# Isolated–dense edge shift without dose correction

## Model

A point exposure deposits energy with the normalised distribution

$$f(r)=\frac{1}{\pi(1+\eta)}\left[\frac{e^{-r^2/\alpha^2}}{\alpha^2}+\eta\,\frac{e^{-r^2/\beta^2}}{\beta^2}\right].$$

Here $\alpha$ is the forward range, $\beta$ the backscatter range and $\eta$ the ratio of backscattered to forward energy. The printed feature is the region where the absorbed dose $E$ exceeds a fixed threshold $E_t$.

Take an infinite grating of pitch $p$, density $\rho$ and drawn line width $w=\rho p$. One line occupies $-w<x<0$, so positive $x$ points outward. Convolution with $f$ at applied dose $D$ gives

$$E(x)=\frac{D}{1+\eta}\left[G_\alpha(x)+\eta\,G_\beta(x)\right],$$

$$G_\sigma(x)=\frac12\sum_{k=-\infty}^{\infty}\left[\operatorname{erf}\frac{x+w+kp}{\sigma}-\operatorname{erf}\frac{x+kp}{\sigma}\right].\tag{1}$$

As a Fourier series,

$$G_\sigma(x)=\rho+\frac2\pi\sum_{n=1}^{\infty}\frac{\sin n\pi\rho}{n}\cos\left(\frac{2\pi nx}{p}+n\pi\rho\right)e^{-(n\pi\sigma/p)^2}.\tag{2}$$

Two premises:

- **Wide features.** The printed edge lies several $\alpha$ from all other drawn edges, so $G_\alpha=\tfrac12\operatorname{erfc}(x/\alpha)$.
- **Flat background.** $e^{-(\pi\beta/p)^2}\ll1$, so $G_\beta=\rho$.

An isolated line with $\alpha\ll w\ll\beta$ has $G_\beta(0)=\tfrac12\operatorname{erf}(w/\beta)\approx0$ and counts as $\rho=0$.

## Edge shift

Sizing at density $\rho_0$ means choosing $D$ so that this grating prints its edge at $x=0$:

$$E_t=\frac{D}{1+\eta}\left(\tfrac12+\eta\rho_0\right).$$

At density $\rho$ and the same dose, the edge sits at $x=d$ with $\tfrac12\operatorname{erfc}(d/\alpha)+\eta\rho=\tfrac12+\eta\rho_0$. Hence

$$\operatorname{erf}\frac d\alpha=u,\qquad u=2\eta(\rho-\rho_0).\tag{3}$$

Both edges move, so the width error is $\Delta w=2d$. For $|u|\ll1$, $\operatorname{erf}y\approx2y/\sqrt\pi$ gives

$$\Delta w\approx\sqrt\pi\,\alpha u=2\sqrt\pi\,\alpha\eta(\rho-\rho_0).\tag{4}$$

Equation (3) requires $|u|<1$. At $u=1$ the background in the gaps reaches threshold; at $u=-1$ the line centres fall to threshold.

## Question

Coarse gratings are written at 30 kV in resist on GaAs. Model the stack with the assumed values $\alpha$ = 50 nm, $\beta$ = 2000 nm and $\eta$ = 1; all results below belong to this model. The pitch is 2000 nm, for which the Fourier terms of $G_\beta$ in (2) sum to at most 3.3 × 10⁻⁵ in magnitude.

Baseline: sized at $\rho_0$ = 0.3, printed at $\rho$ = 0.5. How does $\Delta w$ respond to each change, made alone?

- (a) $\rho$ falls to 0.1.
- (b) $\rho$ rises to 0.7.
- (c) $\alpha$ doubles.
- (d) $\eta$ is halved.
- (e) $\beta$ doubles.
- (f) The dose is multiplied by $s$ = 0.9.
- (g) The pitch of both gratings grows fivefold.

In (c), (d), (e) and (g) the process is sized anew at $\rho_0$.

## Reasoning

The extra background lifts the forward profile, whose threshold crossing moves outward: baseline lines print too wide. The inverse error function is odd, and convex for $u>0$.

**(a)** $u$ changes sign. The lines print too narrow by the same amount.

**(b)** $u$ doubles. The crossing moves into the flatter tail of the profile, so the error more than doubles.

**(c)** $u$ is unchanged and $d$ scales with $\alpha$. The error doubles.

**(d)** $u$ is halved. By convexity the error falls to less than half.

**(e)** The background stays flat, and $\beta$ is absent from (3). No change.

**(f)** With $D\to sD$ at fixed $E_t$, the threshold condition gives

$$u=1+2\eta\rho-\frac{1+2\eta\rho_0}{s}.\tag{5}$$

Lowering the dose reduces $u$. The error stays positive while $s$ exceeds $s_*=(1+2\eta\rho_0)/(1+2\eta\rho)$ = 0.80.

**(g)** The background is no longer flat. Replace each density in $u$ by the background at the drawn edge, from (2):

$$b=G_\beta(0)=\rho+\sum_{n=1}^{\infty}\frac{\sin 2\pi n\rho}{n\pi}\,e^{-(n\pi\beta/p)^2}.$$

For $p/\beta\to\infty$ each edge borders an exposed half-plane and $b\to\tfrac12$ at either density. The error should shrink toward zero.

## Calculation

The last two columns solve $E(d)=E_t$ with the full sums (1), which also set $E_t$; they use neither premise. In (g), $b_0$ = 0.483 and $b$ = 0.500.

| Case | $u$ | $\Delta w$, linear (nm) | $\Delta w$, erf (nm) | $\Delta w$, full (nm) | Ratio to baseline |
|---|---|---|---|---|---|
| Baseline | 0.400 | 35.4 | 37.1 | 37.1 | 1 |
| (a) | -0.400 | -35.4 | -37.1 | -37.1 | -1.00 |
| (b) | 0.800 | 70.9 | 90.6 | 90.6 | 2.44 |
| (c) | 0.400 | 70.9 | 74.2 | 74.2 | 2.00 |
| (d) | 0.200 | 17.7 | 17.9 | 17.9 | 0.48 |
| (e) | 0.400 | 35.4 | 37.1 | 37.1 | 1.00 |
| (f) | 0.222 | 19.7 | 20.0 | 20.0 | 0.54 |
| (g) | 0.034 | 3.00 | 3.00 | 2.93 | 0.08 |

All seven predictions hold. From the baseline through (f), the erf and full results agree within one part in a thousand. The linear form (4) falls short of (3) by 4.4 % at the baseline and by 22 % in (b).

The width error $\Delta w$ from (3) and from its linear form (4) is plotted against the density $\rho$, for $\alpha$ = 50 nm, $\eta$ = 1 and sizing at $\rho_0$ = 0.3. Sparser gratings print too narrow and denser ones too wide. The two curves agree near $\rho_0$, but the erf result steepens and pulls away from the straight line as $\rho$ approaches 0.80, where $u=1$ and the background in the gaps reaches threshold.

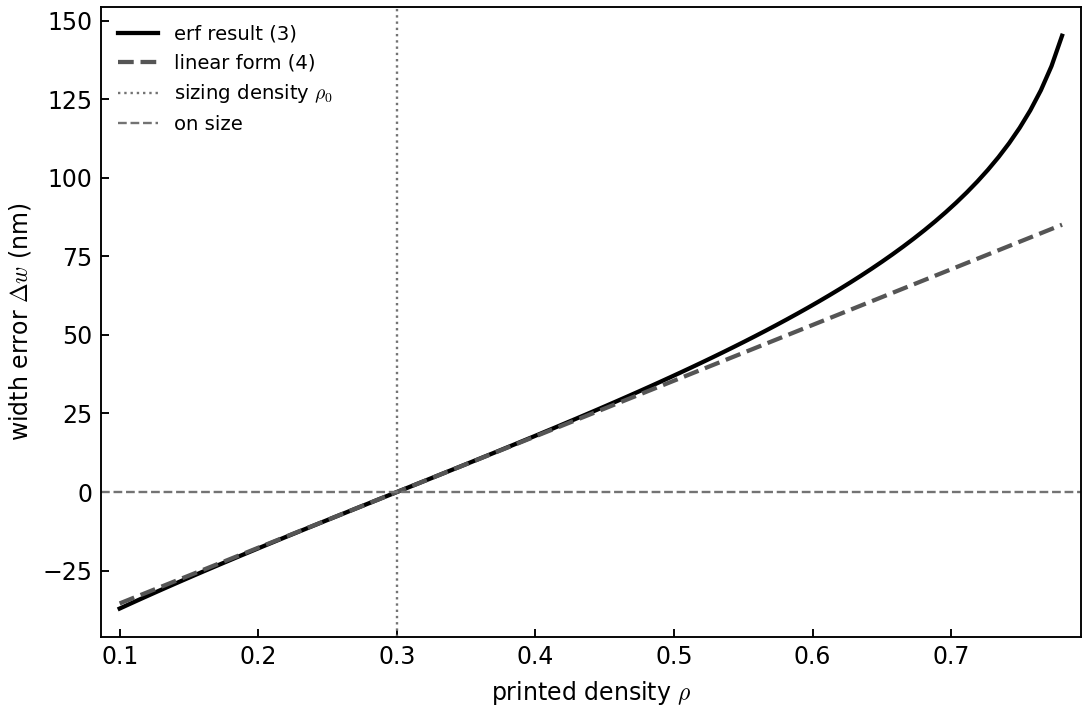

In (g) the background also has a slope. For a half-plane, $\eta G_\beta'(0)=-\eta/(\sqrt\pi\beta)$ adds to $G_\alpha'(0)=-1/(\sqrt\pi\alpha)$. This divides a small shift by $1+\eta\alpha/\beta$ and turns the erf value into 2.93 nm, matching the full solution.

In (f) part of the error is moved to the other grating. By (5), the values of $u$ for the two densities differ by $2\eta(\rho-\rho_0)$ at every $s$, so no common dose sizes both. The $\rho_0$ grating has $\Delta w$ = -15.9 nm in (f). At $s_*$ the denser grating prints on size, and the $\rho_0$ grating carries the baseline error reversed, -37.1 nm.